\section*{The weak-coupling bound state in one and two dimensions}

\subsection*{1. Premises}

Consider the operator
\begin{equation}
H=-\Delta+gV,\qquad g>0,
\end{equation}
on $L^2(\mathbb{R}^d)$ with $d=1$ or $d=2$. The potential $V$ is real and bounded, vanishes outside a bounded set, and is nonzero on a set of positive measure. It may change sign. Since $V$ is bounded, $H$ is self-adjoint on the domain of the Laplacian. A particle of mass $m$ with potential energy $U$ is brought to this form by setting $gV=2mU/\hbar^2$, and an eigenvalue $E$ of $H$ then corresponds to the energy $\hbar^2E/2m$.

A bound state will mean a square-integrable eigenfunction with $E=-\kappa^2$ and $\kappa>0$. We write $\langle\cdot,\cdot\rangle$ for the inner product, $\|\cdot\|$ for its norm and for the operator norm, and
\begin{equation}
I=\int V\,d^dx,\qquad \|V\|_1=\int|V|\,d^dx,\qquad \|V\|_\infty=\sup|V|.
\end{equation}
The symbol $O(g^n)$ refers to $g\to0^+$ at fixed $V$.

The inner product of $H\psi=-\kappa^2\psi$ with a normalized $\psi$ gives $-\kappa^2=\|\nabla\psi\|^2+g\langle\psi,V\psi\rangle$. The first term is nonnegative, so
\begin{equation}\label{eq:apriori}
\kappa^2\le g\|V\|_\infty .
\end{equation}
Any bound state therefore has $\kappa\to0$ as $g\to0$.

\subsection*{2. The Birman--Schwinger equation}

\begin{quote}
\textbf{Predict.} The eigenvalue equation is $(-\Delta+\kappa^2)\psi=-gV\psi$. How can it be turned into an equation for a function that vanishes wherever $V$ does?
\end{quote}

Invert the left side, then multiply by a square root of $|V|$. In Fourier space $-\Delta+\kappa^2$ is multiplication by $k^2+\kappa^2>0$, so it has a bounded inverse $G_\kappa$. Its kernel depends on $r=|x-y|$:
\begin{equation}\label{eq:green}
G_\kappa(r)=\frac{e^{-\kappa r}}{2\kappa}\quad(d=1),\qquad
G_\kappa(r)=\frac{K_0(\kappa r)}{2\pi}\quad(d=2),
\end{equation}
where $K_0$ is the modified Bessel function of the second kind. Both kernels decay and solve the homogeneous equation for $r>0$. The first has a slope jump of $-1$ at $x=y$, and the second behaves there as $-(\ln r)/2\pi$, so each produces a unit delta source.

Factor the potential as $V=uv$, with $v=|V|^{1/2}$ and $u=v\,\mathrm{sgn}\,V$, and put $\phi=v\psi$. A bound state obeys $\psi=-gG_\kappa u\phi$, which shows that $\phi\ne0$. Multiplication by $v$ gives
\begin{equation}\label{eq:bs}
(1+gB_\kappa)\phi=0,\qquad B_\kappa=vG_\kappa u .
\end{equation}
Conversely, let a nonzero square-integrable $\phi$ solve \eqref{eq:bs}, and define $\psi=-gG_\kappa u\phi$. This function lies in the domain of the Laplacian and satisfies $v\psi=\phi$. It is thus nonzero and obeys $(-\Delta+\kappa^2)\psi=-gu\phi=-gV\psi$. Bound states and nonzero solutions of \eqref{eq:bs} correspond one to one, which is the Birman--Schwinger principle.

\subsection*{3. Isolating the divergence}

\begin{quote}
\textbf{Predict.} Equation \eqref{eq:bs} requires $g\|B_\kappa\|\ge1$, so at weak coupling $B_\kappa$ must be large. Which part of the kernel \eqref{eq:green} diverges as $\kappa\to0$, and what is the rank of the operator it contributes?
\end{quote}

The divergent part is a constant, and it contributes an operator of rank one. To see this, write in both dimensions
\begin{equation}\label{eq:split}
G_\kappa(r)=\frac1t+\mu_t(r),
\end{equation}
where $t$ is an increasing function of $\kappa$ that tends to zero with $\kappa$.

For $d=1$ choose
\begin{equation}\label{eq:t1}
t=2\kappa,\qquad \mu_t(r)=\frac{e^{-tr/2}-1}{t},\qquad \mu_0(r)=-\frac r2 .
\end{equation}
The exponential series shows that $\mu_t(r)$ is an entire function of $t$. It and its $t$-derivative are bounded when $r$ and $t$ are bounded.

For $d=2$ the series of the Bessel function has the form
\begin{equation}
K_0(z)=-\ln\frac z2-\gamma+R(z),\qquad R(z)=z^2\left[f_1(z^2)\ln z+f_2(z^2)\right],
\end{equation}
with Euler's constant $\gamma$ and entire functions $f_1$ and $f_2$. Hence $R$ and $R'$ are bounded for bounded $z>0$ and tend to zero with $z$. Fix a reference length $\ell$ and, for $\kappa\ell<1$, choose
\begin{equation}\label{eq:t2}
\frac1t=\frac1{2\pi}\ln\frac1{\kappa\ell},\qquad
\mu_0(r)=-\frac1{2\pi}\left(\ln\frac r{2\ell}+\gamma\right).
\end{equation}
Then $\mu_t(r)=\mu_0(r)+R(\kappa r)/2\pi$ with $\kappa=\ell^{-1}e^{-2\pi/t}$. Since $d\kappa/dt=2\pi\kappa/t^2$, we have $\partial_t\mu_t=rR'(\kappa r)\,\kappa/t^2$, which stays bounded as $t\to0^+$. The logarithm in $\mu_0$ is square-integrable over bounded regions of the plane.

Inserting \eqref{eq:split} into $B_\kappa$ gives
\begin{equation}\label{eq:rankone}
B_\kappa\phi=\frac1t\,\langle u,\phi\rangle\,v+M_t\phi,
\end{equation}
where $M_t$ has the kernel $v(x)\,\mu_t(|x-y|)\,u(y)$. This kernel vanishes outside a bounded set, and the norm of an integral operator is at most the $L^2$ norm of its kernel (the Hilbert--Schmidt bound). For a fixed $t_0>0$ there are therefore constants $C_0$ and $C_1$ such that
\begin{equation}\label{eq:bounds}
\|M_t\|\le C_0,\qquad \|M_t-M_{t'}\|\le C_1|t-t'|,\qquad 0\le t,t'\le t_0 .
\end{equation}
By \eqref{eq:apriori}, every bound state has $0<t\le t_0$ once $g$ is small enough. We take $g$ that small and also require $gC_0\le1/2$.

\subsection*{4. Reduction to one scalar equation}

\begin{quote}
\textbf{Predict.} Of the two terms in \eqref{eq:rankone}, which can be treated by a geometric series? What is left of \eqref{eq:bs} afterwards?
\end{quote}

The bounded term can. Because $\|gM_t\|\le1/2$, the Neumann series $\sum_{n\ge0}(-gM_t)^n$ converges to $(1+gM_t)^{-1}$, whose norm is at most $2$. Equation \eqref{eq:bs} becomes
\begin{equation}\label{eq:phi}
\phi=-\frac gt\,\langle u,\phi\rangle\,\chi,\qquad \chi=(1+gM_t)^{-1}v .
\end{equation}
A nonzero $\phi$ needs $\langle u,\phi\rangle\ne0$. Take the inner product with $u$, cancel this factor and multiply by $t$:
\begin{equation}\label{eq:scalar}
h(t)\equiv t+gF(g,t)=0,\qquad F(g,t)=\langle u,(1+gM_t)^{-1}v\rangle .
\end{equation}
Conversely, if \eqref{eq:scalar} holds with $t>0$, then $(1+gB_\kappa)\chi=(1+gF/t)\,v=0$, and $\chi\ne0$ because $v\ne0$. Each root in $(0,t_0]$ thus gives a bound state. This state is nondegenerate, since \eqref{eq:phi} fixes $\phi$ up to a factor.

Now use $\langle u,v\rangle=I$ in the Neumann series and replace $M_t$ by $M_0$ with the help of \eqref{eq:bounds}. Uniformly for $0\le t\le t_0$,
\begin{equation}\label{eq:F}
F(g,t)=I-gW+O(gt)+O(g^2),
\end{equation}
where
\begin{equation}\label{eq:W}
W=\langle u,M_0v\rangle=\iint V(x)\,\mu_0(|x-y|)\,V(y)\,d^dx\,d^dy .
\end{equation}

\subsection*{5. When a bound state exists}

\begin{quote}
\textbf{Predict.} How many roots can $h$ have in $(0,t_0]$ at small $g$, and which sign decides whether there is one?
\end{quote}

There is at most one, and the sign of $F(g,0)$ decides. The resolvent identity reads
\begin{equation}
(1+gM_t)^{-1}-(1+gM_{t'})^{-1}=g\,(1+gM_t)^{-1}(M_{t'}-M_t)(1+gM_{t'})^{-1}.
\end{equation}
Together with \eqref{eq:bounds} and $\|u\|\,\|v\|=\|V\|_1$, it gives the second of the estimates
\begin{equation}\label{eq:lip}
|F(g,t)|\le2\|V\|_1,\qquad |F(g,t)-F(g,t')|\le4gC_1\|V\|_1|t-t'|,
\end{equation}
while the first follows from the norm of the inverse. Take $g$ so small that $4g^2C_1\|V\|_1<1$ and $2g\|V\|_1<t_0$. Then $h$ is continuous and strictly increasing, and $h(t_0)>0$. By the intermediate value theorem it has a root in $(0,t_0]$ if and only if $h(0)=gF(g,0)<0$, and that root is unique.

By \eqref{eq:F}, $F(g,0)=I-gW+O(g^2)$. At small $g$ there is therefore one bound state if $I<0$ and none if $I>0$.

\begin{quote}
\textbf{Predict.} If $I=0$, attraction and repulsion cancel on average. Does the potential bind?
\end{quote}

It does, because $W$ is then positive. Define $\hat V(k)=\int e^{-ik\cdot x}V(x)\,d^dx$. For $I=0$ the constant $1/t$ in \eqref{eq:split} contributes nothing to $\langle V,G_\kappa V\rangle$, and Plancherel's theorem gives
\begin{equation}
\langle u,M_tv\rangle=\langle V,G_\kappa V\rangle=\int\frac{|\hat V(k)|^2}{k^2+\kappa^2}\,\frac{d^dk}{(2\pi)^d}.
\end{equation}
Let $\kappa\to0$. The left side tends to $W$ by \eqref{eq:bounds}, and monotone convergence applies on the right:
\begin{equation}
W=\int\frac{|\hat V(k)|^2}{k^2}\,\frac{d^dk}{(2\pi)^d}>0\qquad(I=0).
\end{equation}
The inequality is strict because $V$, and hence $\hat V$, is nonzero. So $F(g,0)<0$ at small $g$.

\textbf{Existence theorem.} Under the premises of Section 1, in one or two dimensions and for all sufficiently small $g>0$, $H$ has a bound state if and only if $I\le0$. There is then a single negative eigenvalue, and it is nondegenerate.

The root satisfies $t\le2g\|V\|_1$ by \eqref{eq:scalar} and \eqref{eq:lip}. The term $O(gt)$ in \eqref{eq:F} is thus $O(g^2)$, and $t=-gF$ becomes
\begin{equation}\label{eq:root}
t=-gI+g^2W+O(g^3).
\end{equation}

\subsection*{6. The energy}

\begin{quote}
\textbf{Predict.} Equation \eqref{eq:root} has the same form in both dimensions. Using \eqref{eq:t1} and \eqref{eq:t2}, decide in which dimension $E$ is the sum of a power series in $g$.
\end{quote}

In one dimension $\kappa=t/2$ and $\mu_0=-|x-y|/2$, so for $I\le0$
\begin{equation}\label{eq:one}
\sqrt{-E}=-\frac g2\int V(x)\,dx-\frac{g^2}4\iint V(x)\,|x-y|\,V(y)\,dx\,dy+O(g^3).
\end{equation}
Squaring gives $E=-g^2I^2/4+O(g^3)$ for $I<0$, and $E=-g^4W^2/4+O(g^5)$ for $I=0$. Since $\mu_t$ is entire in $t$, the function $t+gF(g,t)$ is analytic in both variables near $g=t=0$. It vanishes at that point, and its $t$-derivative there is $1$. By the analytic implicit function theorem the root is analytic in $g$, so \eqref{eq:one} is the start of a convergent power series.

In two dimensions \eqref{eq:t2} gives $E=-\ell^{-2}e^{-4\pi/t}$. For $I<0$, inversion of \eqref{eq:root} yields
\begin{equation}\label{eq:inverse}
\frac1t=\frac1{g|I|}-\frac W{I^2}+O(g).
\end{equation}
The second-order term of $t$ thus fixes the prefactor of the exponential. Define a length $\rho$ by
\begin{equation}\label{eq:rho}
\ln\frac\rho\ell=\frac1{I^2}\iint V(x)\ln\frac{|x-y|}\ell\,V(y)\,d^2x\,d^2y .
\end{equation}
A change of $\ell$ adds the same constant to both sides, so $\rho$ is independent of $\ell$. Equations \eqref{eq:t2} and \eqref{eq:W} give $4\pi W/I^2=-2\ln(\rho/2\ell)-2\gamma$. When \eqref{eq:inverse} is inserted into the exponential, $\ell$ cancels:
\begin{equation}\label{eq:two}
E=-\frac{4e^{-2\gamma}}{\rho^2}\exp\left(-\frac{4\pi}{g|I|}\right)\left[1+O(g)\right]\qquad(I<0).
\end{equation}
For $I=0$, equation \eqref{eq:root} gives instead
\begin{equation}
\ln(-E\ell^2)=-\frac{4\pi}{g^2W}+O(1/g).
\end{equation}

In both two-dimensional cases $E/g^n\to0$ as $g\to0^+$ for every $n$, because the exponential decays faster than any power. Every coefficient of the Taylor expansion of $E$ at $g=0^+$, understood as an asymptotic series, therefore vanishes. Yet $E<0$, so no power series in $g$ sums to this eigenvalue.

\subsection*{7. Illustration: a model of a thin AlGaAs quantum well}

Model the conduction electron by a single parabolic band with an assumed effective mass $m$ of 0.07 electron masses, the same in well and barrier. The well is a square depression of assumed depth $U_0$ = 60 meV below the barrier band edge. We compare a layer of assumed thickness $L$ = 2 nm ($d=1$) with a cylindrical wire of radius $L$ ($d=2$). Motion along the unconfined directions separates, and its wave vector is set to zero. All values below belong to this model.

Take $V=-1$ inside and $V=0$ outside, so that $g=2mU_0/\hbar^2$, and define
\begin{equation}
\lambda=gL^2,\qquad b=\kappa L,\qquad \epsilon=\frac{\hbar^2}{2mL^2}.
\end{equation}
The binding energy is $\epsilon b^2$, with $\epsilon$ = 136 meV, and the coupling is $\lambda$ = 0.441.

\begin{quote}
\textbf{Predict.} Evaluate \eqref{eq:one} and \eqref{eq:two} for these two shapes. Which binds the electron more strongly?
\end{quote}

For the layer, $I=-L$ and the double integral is $2\int_0^Ldx\int_0^x(x-y)\,dy=L^3/3$. Hence
\begin{equation}\label{eq:layer}
b=\frac\lambda2-\frac{\lambda^2}{12}+O(\lambda^3).
\end{equation}

For the wire, $I=-\pi L^2$. The expansion $\ln|1-we^{i\theta}|=-\sum_{n\ge1}w^n\cos(n\theta)/n$ for $0\le w<1$ shows that the angular average of $\ln|x-y|$ is $\ln s$, where $s$ is the larger of $|x|$ and $|y|$. For two points distributed uniformly over the disk, both lie within radius $s$ with probability $s^4/L^4$. Equation \eqref{eq:rho} then gives
\begin{equation}
\ln\frac\rho L=\int_0^L\frac{4s^3}{L^4}\ln\frac sL\,ds=-\frac14,
\end{equation}
and \eqref{eq:two} becomes
\begin{equation}\label{eq:wire}
b^2=4\exp\left(\frac12-2\gamma-\frac4\lambda\right)\left[1+O(\lambda)\right].
\end{equation}

Both results can be checked by matching solutions at the boundary. Put $q=\sqrt{\lambda-b^2}$. The ground state of the layer, centered at $x=0$, is proportional to $\cos(qx/L)$ inside and to $e^{-b|x|/L}$ outside. That of the wire is proportional to the Bessel function $J_0(q|x|/L)$ inside and to $K_0(b|x|/L)$ outside. With $J_0'=-J_1$ and $K_0'=-K_1$, continuity of the logarithmic derivative requires
\begin{equation}\label{eq:match}
q\tan\frac q2=b\quad\text{(layer)},\qquad
\frac{qJ_1(q)}{J_0(q)}=\frac{bK_1(b)}{K_0(b)}\quad\text{(wire)}.
\end{equation}
The table compares the binding energies from the weak-coupling formulas with those from the numerical roots of \eqref{eq:match}.

\begin{center}
\begin{tabular}{llr}
\hline
Shape & Source of $b$ & $\epsilon b^2$ (meV) \\
\hline
Layer & first term of \eqref{eq:layer} & 6.61 \\
Layer & both terms of \eqref{eq:layer} & 5.68 \\
Layer & root of \eqref{eq:match} & 5.78 \\
Wire & formula \eqref{eq:wire} & 0.0325 \\
Wire & root of \eqref{eq:match} & 0.0328 \\
\hline
\end{tabular}
\end{center}

For the layer, the second term reduces the deviation from the matching result from 14.4\% to 1.8\%. For the wire, the exponential formula deviates by 1.0\%. At the same depth and the same coupling $\lambda$, the layer binds more strongly than the wire, by a factor of 176 in energy.

The gap between the two shapes widens rapidly on a logarithmic scale as the coupling weakens, because the binding energy of the layer falls only as $\lambda^2$ and that of the wire as $e^{-4/\lambda}$. The figure shows $\epsilon b^2$ against $\lambda$, with the depth varied at fixed $L$ = 2 nm and $\epsilon$ = 136 meV, and marks the value $\lambda$ = 0.441 used in the table. The weak-coupling formulas \eqref{eq:layer} and \eqref{eq:wire} approach the roots of \eqref{eq:match} at small $\lambda$ and depart from them as $\lambda$ grows.

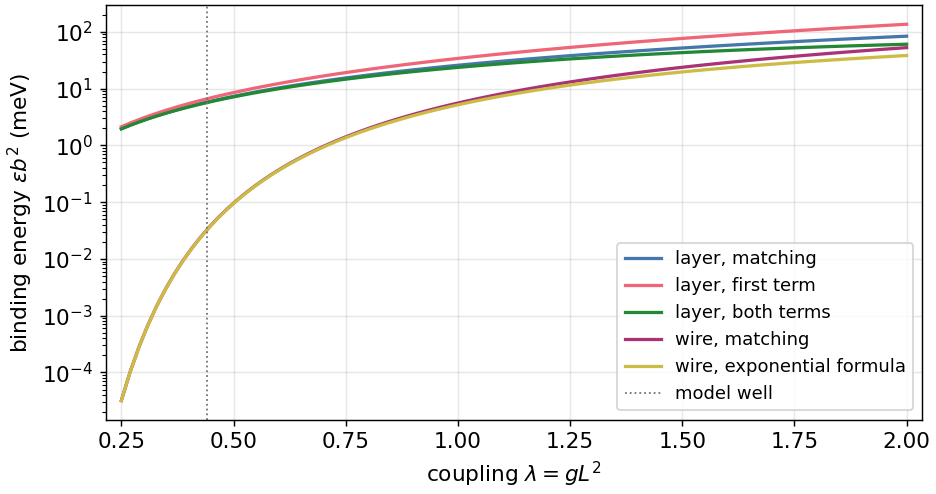

